# Which quantity shows the mixing?

A xenon ion that has lost eight electrons can be excited by moving one 4d electron to 4f. Three of the resulting levels return to the ground state by ordinary electric-dipole light: a singlet level gives one strong line, and two triplet levels give weak lines. The triplets shine only because spin-orbit coupling, measured by $\zeta_d$, lends them some singlet character.

Two explanations compete. In *separate borrowing*, each triplet takes its strength directly from the singlet. In *triplet mixing*, the triplets also mix with each other. The curves come from a small model with round parameter values, and "upper" and "lower" refer to photon energy.

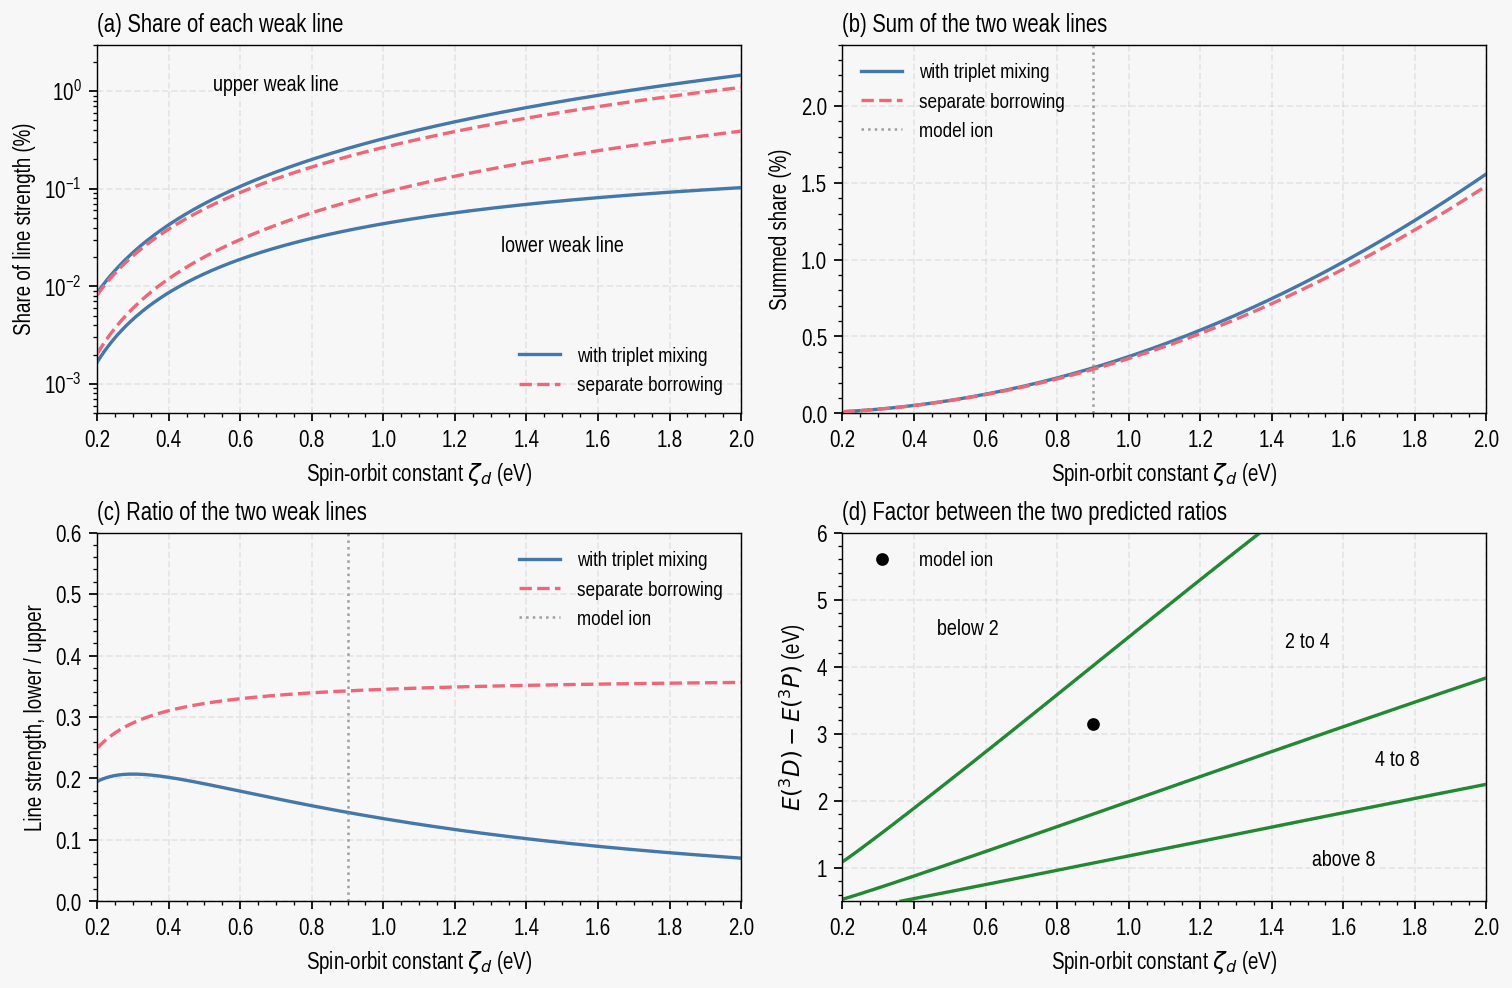

## Task

1. At $\zeta_d = 0.9$ eV, order these four quantities from worst to best at telling the explanations apart: upper line's share, lower line's share, their sum, their ratio.
2. A program prints the ratio lower/upper, but nobody remembers whether triplet mixing was switched on. You may run it at two values of $\zeta_d$. Where should they lie, so that a rise or a fall alone gives the answer?

## Line of reasoning

**The order is sum, upper line, lower line, ratio.** In (b) the curves nearly touch at the dotted line. In (a) the axis is logarithmic, so a vertical distance means a factor, and the lower pair is further apart than the upper pair. The solid curves also lie outside the dashed ones: mixing weakens the lower line and strengthens the upper. In the ratio, these two factors multiply.

The physics matches this pattern. Once the triplets mix, each weak line has two contributions to its amplitude. They partly cancel in the lower line and add in the upper. Strength is mostly moved from one to the other, so the sum hardly notices.

**Both runs should lie to the right of the solid curve's hump in (c).** There the ratio falls with mixing and rises without it. To the left of the hump, both curves rise.

## From calculation to measurement

A real ion offers one value of $\zeta_d$, so its ratio must be judged by size. Measure both weak lines in absorption by ground-state ions, in a sample thin enough that little light is lost. Divide each line's absorption area by its photon energy, then take the ratio; the unknown number of ions cancels.

How accurate must this be? Read both curves at the dotted line in (c) and put an error of a quarter on each. The ranges stay apart. As a check, the quotient of your two readings should fit the region around the black dot in (d).

One calculation must come first. The model leaves out mixing with other excited configurations, which could change the upper line's strength by about a factor of two. Compute both predictions again with those configurations included, and only then let the measured ratio decide.